ADIABATIC BLOWDOWN OF A GAS CYLINDER THROUGH A RESTRICTIVE FLOW ORIFICE

A restrictive flow orifice is a small opening in the outlet of a gas cylinder through which all the departing gas has to pass. Blowdown is the emptying of the cylinder through this opening into a space at lower pressure. For an ideal gas in a rigid cylinder that exchanges no heat, and for as long as the flow is choked (sonic at the orifice exit), the cylinder pressure P at time t after opening is

  P/P₀ = [1 + (γ − 1)t/(2τ)]^(−2γ/(γ − 1)),

  τ = V / [C_d A a₀ (2/(γ + 1))^((γ + 1)/(2(γ − 1)))].

Here P₀ and a₀ are the initial pressure and sound speed, γ is the ratio of heat capacities, V the cylinder volume, A the orifice area and C_d the discharge coefficient.

1. Conventions

All pressures are absolute, and all temperatures are thermodynamic temperatures. The symbols P, T, ρ and a stand for the pressure, temperature, density and sound speed of the gas inside the cylinder, and m = ρV is its mass. A subscript 0 marks the value at t = 0, when the outlet is opened. A subscript n marks a local value in the orifice passage, where the gas moves with speed v.

The internal energy u, enthalpy h, entropy s and heat capacities c_v and c_p are taken per unit mass, and γ = c_p/c_v. The specific gas constant is R_s = k_B/μ, where k_B is the Boltzmann constant and μ the mass of one molecule. The mass flow ṁ is counted positive outward, so conservation of mass reads

  dm/dt = −ṁ.  (1)

2. Premises

Premise 1 (gas). The cylinder holds a single gas phase of fixed composition. The gas is ideal, P = ρR_sT, and its heat capacities are constant, with γ > 1.

Premise 2 (cylinder). The cylinder is rigid, the orifice is its sole opening, and no heat passes between the gas and the wall.

Premise 3 (contents). At each instant the gas in the cylinder is uniform and in internal equilibrium. Its kinetic energy and its gravitational energy are left out of the balances.

Premise 4 (orifice). The orifice is a passage that narrows steadily from a wide entrance to its smallest area A at the exit. At the entrance the gas has the state of the cylinder contents, and its speed is taken as zero. The flow is quasi-steady: the passage stores no mass or energy, and at each instant it carries the steady flow that belongs to the current cylinder state.

Premise 5 (discharge coefficient). The reference flow through the passage is one-dimensional, continuous, frictionless and adiabatic, and hence isentropic. The mass flow ṁ is that of the reference flow multiplied by a constant C_d, with 0 < C_d ≤ 1.

Premise 6 (surroundings). The gas discharges into a space at constant back pressure P_b < P₀. A subsonic stream leaves the exit at the pressure P_b. A sonic stream leaves at a pressure equal to or above P_b and completes its expansion outside the passage.

3. Relations for the gas

With constant heat capacities, and with the zero of energy placed at T = 0, the internal energy is u = c_vT. The enthalpy is h = u + P/ρ = (c_v + R_s)T, so c_p = c_v + R_s. Combining this with γ = c_p/c_v gives

  c_v = R_s/(γ − 1),  c_p = γR_s/(γ − 1),  h = c_pT.  (2)

The Gibbs relation T ds = du + P d(1/ρ), divided by T, becomes

  ds = c_v dT/T − R_s dρ/ρ.

Setting ds = 0 and using R_s/c_v = γ − 1 gives dT/T = (γ − 1) dρ/ρ. Integration, followed by the gas law, shows that along an isentrope

  T ∝ ρ^(γ − 1),  P ∝ ρ^γ,  T ∝ P^((γ − 1)/γ).  (3)

The square of the sound speed is the derivative of pressure with respect to density at constant entropy. From P ∝ ρ^γ,

  a² = γP/ρ = γR_sT.  (4)

Comparison of (2) and (4) gives the enthalpy in terms of the sound speed: h = a²/(γ − 1).

4. The gas that stays in the cylinder

Take as control volume the inside of the cylinder, up to the entrance of the passage. In a time dt the mass ṁ dt crosses this boundary and takes with it the internal energy u ṁ dt. It occupies the volume ṁ dt/ρ, so the gas behind it does the work P ṁ dt/ρ in pushing it out. The sum of the two terms is h ṁ dt. By premises 2 and 3 there is no heat flow, no work at the wall and no other form of energy to count. The first law for the control volume is therefore

  d(mu)/dt = −h ṁ = h dm/dt,  (5)

where the second form uses (1). Inserting u = c_vT and h = c_pT and expanding the product gives

  m c_v dT + c_vT dm = c_pT dm.

Move the second term to the right, use c_p − c_v = (γ − 1)c_v, and divide by m c_vT:

  dT/T = (γ − 1) dm/m.  (6)

Since dm is negative, the gas cools as the cylinder empties. The cooling comes from the pushing work, for each departing portion removes the energy h per unit mass while holding the smaller amount u.

The volume is fixed, so dm/m = dρ/ρ, and (6) is the condition ds = 0 of section 3. The gas that stays behind thus follows an isentrope. Define the remaining mass fraction

  x = m/m₀ = ρ/ρ₀.

Equations (3) and (4) then give the whole state of the contents in terms of x:

  T/T₀ = x^(γ − 1),  P/P₀ = x^γ,  a/a₀ = x^((γ − 1)/2).  (7)

No flow law for the orifice entered (7). The orifice sets how fast the contents move along this sequence of states, and the sequence itself is the same for any A and C_d.

5. Mass flux in the passage

Consider the reference flow at one instant. In steady adiabatic flow without shaft work, the sum of enthalpy and kinetic energy per unit mass is constant along the stream. At the entrance the speed is zero and the enthalpy is h, so at any section

  h_n + v²/2 = h.  (8)

Let r = P_n/P be the ratio of the local pressure to the current cylinder pressure. The reference flow is isentropic, so (3) gives

  T_n = T r^((γ − 1)/γ),  ρ_n = ρ r^(1/γ).  (9)

Enthalpy is proportional to temperature, so h − h_n = h(1 − T_n/T). With h = a²/(γ − 1), equation (8) becomes

  v² = [2a²/(γ − 1)] [1 − r^((γ − 1)/γ)].  (10)

The mass flux, that is the mass flow per unit area, is G = ρ_n v. Multiplying the density from (9) by the square root of (10) gives

  G = ρ a ψ(r),

  ψ(r)² = [2/(γ − 1)] [r^(2/γ) − r^((γ + 1)/γ)].  (11)

The function ψ vanishes at r = 1, where the gas is at rest, and at r = 0, where its density is zero. It is positive in between. To locate its maximum, differentiate ψ² and take out the common power of r:

  d(ψ²)/dr = [2/(γ(γ − 1))] r^((2 − γ)/γ) [2 − (γ + 1) r^((γ − 1)/γ)].

The factors in front of the last bracket are positive. The last bracket decreases steadily from 2 at r = 0 to 1 − γ at r = 1, so it changes sign once. Hence ψ has a single maximum, at the critical pressure ratio

  r_c = (2/(γ + 1))^(γ/(γ − 1)).  (12)

At this ratio r^((γ − 1)/γ) = 2/(γ + 1). Equations (9) and (10) then give

  T_n = 2T/(γ + 1),  ρ_n = ρ (2/(γ + 1))^(1/(γ − 1)),  v² = 2a²/(γ + 1).

The local sound speed obeys a_n² = a²T_n/T, which here equals 2a²/(γ + 1). Thus v = a_n: the flux is greatest where the stream is sonic. For r > r_c the speed is lower and the local sound speed is higher, so the stream is subsonic.

Call the maximum value of ψ by the name Γ. It is the product of ρ_n/ρ and v/a at r_c. Both are powers of 2/(γ + 1), and their exponents add to 1/(γ − 1) + 1/2 = (γ + 1)/(2(γ − 1)). Therefore

  Γ = ψ(r_c) = (2/(γ + 1))^((γ + 1)/(2(γ − 1))).  (13)

6. When the flow is choked

By premise 4 the mass flow is the same through every section of the passage. The area decreases toward the exit, so G, and with it ψ, increases toward the exit. At the entrance r = 1, and r varies continuously from there. As r falls toward r_c, ψ rises, as required. If r reached r_c ahead of the exit, ψ would have to rise further beyond that point, which is impossible because Γ is its maximum. The exit value r_e therefore satisfies r_e ≥ r_c, and the exit stream is subsonic or sonic.

Premise 6 decides between the two cases. If P_b/P > r_c, a sonic exit would have the pressure r_cP, below P_b, which the premise excludes. The exit is then subsonic, with r_e = P_b/P. If P_b/P ≤ r_c, a subsonic exit would need both r_e = P_b/P and r_e > r_c, which is a contradiction. The exit is then sonic, with r_e = r_c.

In both cases premise 5 gives the mass flow as C_d times the exit area times the exit flux:

  ṁ = C_d A ρ a ψ(r_e).  (14)

The sonic case is called choked flow. Its condition and its flow law are

  P ≥ P_c = P_b/r_c,  (15)

  ṁ = C_d A Γ ρ a.  (16)

The back pressure appears in the condition (15) and is absent from the rate (16). Once the flow is choked, lowering the back pressure further leaves the mass flow unchanged.

7. Integrating the mass balance

Suppose that P₀ > P_c, so that the flow is choked at the start. Insert (16) into (1), and write m = ρ₀Vx, ρ = ρ₀x and, from (7), a = a₀x^((γ − 1)/2):

  ρ₀V dx/dt = −C_d A Γ ρ₀ a₀ x^((γ + 1)/2).

The initial density cancels. The remaining constants combine into a single time,

  τ = V/(C_d A Γ a₀),  (17)

and the balance becomes

  dx/dt = −x^((γ + 1)/2)/τ,  x(0) = 1.  (18)

By (16) the initial mass flow is ṁ₀ = C_d A Γ ρ₀a₀, so τ = m₀/ṁ₀. In words, τ is the time in which the cylinder would empty if the initial flow were kept up.

To solve (18), separate the variables:

  x^(−(γ + 1)/2) dx = −dt/τ.

Raising the exponent on the left by one gives −(γ − 1)/2, which is not zero because γ > 1. Integration from the initial state to the state at time t gives

  −[2/(γ − 1)] [x^(−(γ − 1)/2) − 1] = −t/τ.

Multiply by −(γ − 1)/2, add 1, and call the resulting linear function of time B:

  x^(−(γ − 1)/2) = B(t) = 1 + (γ − 1)t/(2τ).  (19)

Solving for x and substituting into (7) gives the mass, the temperature and the sound speed:

  m/m₀ = B^(−2/(γ − 1)),  T/T₀ = B^(−2),  a/a₀ = B^(−1).  (20)

The mass flow (16) is proportional to the product ρa, so its exponent is −2/(γ − 1) − 1:

  ṁ/ṁ₀ = B^(−(γ + 1)/(γ − 1)).  (21)

Finally, P/P₀ = x^γ gives the pressure:

  P/P₀ = [1 + (γ − 1)t/(2τ)]^(−2γ/(γ − 1)).  (22)

Equation (22), with τ from (17) and Γ from (13), is the result stated at the top of the page.

The solution can be checked against the energy balance. The enthalpy flow h ṁ equals c_pT₀ṁ₀ B^(−(3γ − 1)/(γ − 1)), by (20) and (21). With dt = 2τ dB/(γ − 1) and ṁ₀τ = m₀, its integral from the opening to time t is

  ∫ h ṁ dt = (c_pT₀m₀/γ) [1 − B^(−2γ/(γ − 1))] = (P₀ − P)V/(γ − 1).

The internal energy of the contents is m c_vT = PV/(γ − 1), so the enthalpy carried out equals the internal energy lost, as (5) demands.

8. Range of validity

The pressure (22) decreases steadily, so the relation can be inverted. The time needed to reach a pressure P between P₀ and P_c is

  t = [2τ/(γ − 1)] [(P₀/P)^((γ − 1)/(2γ)) − 1].  (23)

Choking ends when P reaches P_c = P_b/r_c, at the time

  t_c = [2τ/(γ − 1)] [(r_cP₀/P_b)^((γ − 1)/(2γ)) − 1].  (24)

Equations (19) to (23) hold under premises 1 to 6, for P₀ > P_c and 0 ≤ t ≤ t_c. By (7), the state at the end of this interval is

  m_c/m₀ = (P_c/P₀)^(1/γ),  T_c/T₀ = (P_c/P₀)^((γ − 1)/γ).  (25)

This state does not depend on V, A or C_d, which affect the time taken to reach it.

After t_c the flow follows (14) with r_e = P_b/P. Since ψ(P_b/P) is then smaller than Γ, each further loss of mass takes longer than (18) would give. The pressure therefore stays above the continuation of (22) beyond t_c.

9. Consequences for gas delivery and exhaust

Throughout this section P₀ > P_c, so that the flow is choked at the start.

Peak release rate. The product ρa falls throughout the blowdown, and ψ cannot exceed Γ. By (14) the mass flow is therefore greatest at t = 0, over the choked and subsonic stages together. Using ρ₀a₀ = γP₀/a₀ from (4), the peak is

  ṁ₀ = C_d A Γ γP₀/a₀.  (26)

For a round orifice of diameter d the area is A = πd²/4. The flow then stays at or below a chosen limit ṁ_max if

  d² ≤ 4 ṁ_max a₀/(π C_d Γ γP₀).  (27)

Fill pressure and orifice size. At fixed T₀ the sound speed a₀ is fixed, so τ does not depend on P₀. As long as P₀ stays above P_c, reducing the fill pressure lowers the stored mass and the peak flow in the same proportion, and by (24) it shortens the choked stage. Reducing the orifice area lowers the peak flow and lengthens τ and t_c in inverse proportion to the area, while the stored mass stays the same.

Dilution. Let all the released gas mix completely and without delay into a steady air stream that contains none of it. Express both flows as ideal-gas volume flows at the reference state T₀, P_b, so that their ratio is a ratio of molecule numbers. The release is then Q = ṁR_sT₀/P_b, with the peak value Q₀ = (P₀/P_b)V/τ. The mole fraction in the mixed stream is y = Q/(Q + Q_air), which increases with Q. It stays at or below a chosen value y_max during the whole blowdown if

  Q_air ≥ Q₀ (1 − y_max)/y_max.  (28)

Pressure and inventory. Differentiating (22) at t = 0 gives dP/dt = −γP₀/τ. Of this fractional rate γ/τ, the part 1/τ comes from the loss of mass and the part (γ − 1)/τ from the cooling. The remaining mass fraction (P/P₀)^(1/γ) is thus larger than the pressure fraction P/P₀ once gas has left. Suppose that the outlet is closed at pressure P and that the gas is afterwards warmed back to T₀. Its density is unchanged by the warming, so the gas law gives the recovered pressure

  P_rec = P₀ (P/P₀)^(1/γ).  (29)

Cylinder held at constant temperature. Replace the no-heat condition of premise 2 by the condition T = T₀, and keep the other premises. Equation (16) still holds, now with a = a₀, and the mass balance becomes dx/dt = −x/τ with the same τ. Its solution is

  m/m₀ = P/P₀ = exp(−t/τ).  (30)

For t > 0, the inequality ln B < (γ − 1)t/(2τ) shows that the adiabatic mass fraction in (20) exceeds exp(−t/τ). At any time when both flows are choked, the adiabatic cylinder has therefore released less gas, although its pressure initially falls γ times as fast. In the limit γ → 1 at fixed τ, the quantity 2γ ln B/(γ − 1) tends to t/τ, and (22) goes over into (30).

10. Illustration: a nitrogen trifluoride cylinder at reduced fill pressure

A cylinder of volume V = 0.05 m³ holds NF₃ at a reduced fill pressure P₀ = 1000 kPa and a temperature T₀ = 300 K. At t = 0 its outlet opens, through an orifice of diameter d = 0.75 mm, into an exhausted enclosure at P_b = 100 kPa. The molecular mass is given as μ = 71 amu. We represent the gas by a model ideal gas with an assumed constant γ = 1.2, and we give the orifice an assumed discharge coefficient C_d = 0.8. All the results below belong to this model under premises 1 to 6.

The gas constant is R_s = 117 J/(kg K). The gas law gives ρ₀ = 28.5 kg/m³ and a stored mass m₀ = 1.42 kg, and (4) gives a₀ = 205 m/s. Equations (12) and (13) give r_c = 0.564 and Γ = 0.592. The flow is choked down to P_c = 177 kPa, which lies below the fill pressure, so (22) applies from the start.

With the orifice area A = 0.442 mm², equations (17), (26) and (24) give

  τ = 1164 s,  ṁ₀ = 1.22 g/s,  t_c = 1806 s.

The table follows from (20) to (22), and its last row is the end of the choked stage.

  t (s) | P (kPa) | T (K) | m (kg) | ṁ (g/s)
  0 | 1000 | 300 | 1.42 | 1.22
  400 | 667 | 280 | 1.02 | 0.843
  800 | 450 | 263 | 0.732 | 0.589
  1200 | 308 | 247 | 0.533 | 0.416
  1806 | 177 | 225 | 0.336 | 0.250

By (23) the pressure falls to half its initial value after 692 s, within the choked stage. The same cylinder held at T₀ would, by (30), take the longer time τ ln 2 = 807 s.

At t_c the cylinder has released 1.09 kg. The pressure fraction is then 0.177, while the remaining mass fraction is 0.236. If the outlet is closed at that moment and the gas is warmed back to T₀, the pressure rises from 177 kPa to P_rec = 236 kPa, by (29).

The adiabatic cylinder loses pressure faster, but mass more slowly, than the same cylinder held at T₀, whose single curve (30) lies between the other two throughout the choked stage. The plot shows these fractions against time, with the adiabatic ones taken from (20) and (22), for γ = 1.2 and τ = 1164 s, up to about t_c. The adiabatic pressure and mass curves separate because the gas cools, to T/T₀ = 0.75 at t_c.

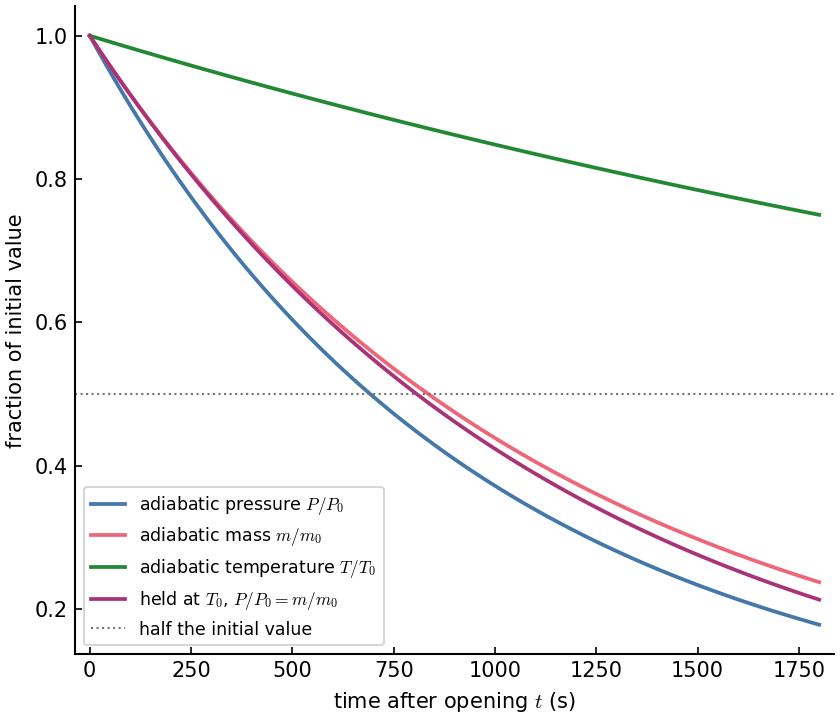

At the reference state T₀, P_b the peak release is Q₀ = 430 cm³/s. Take y_max = 0.001 as the chosen limit on the NF₃ mole fraction in the mixed exhaust. By (28), an air flow of at least 0.429 m³/s keeps the model release within this limit from the opening of the outlet to the end of the blowdown.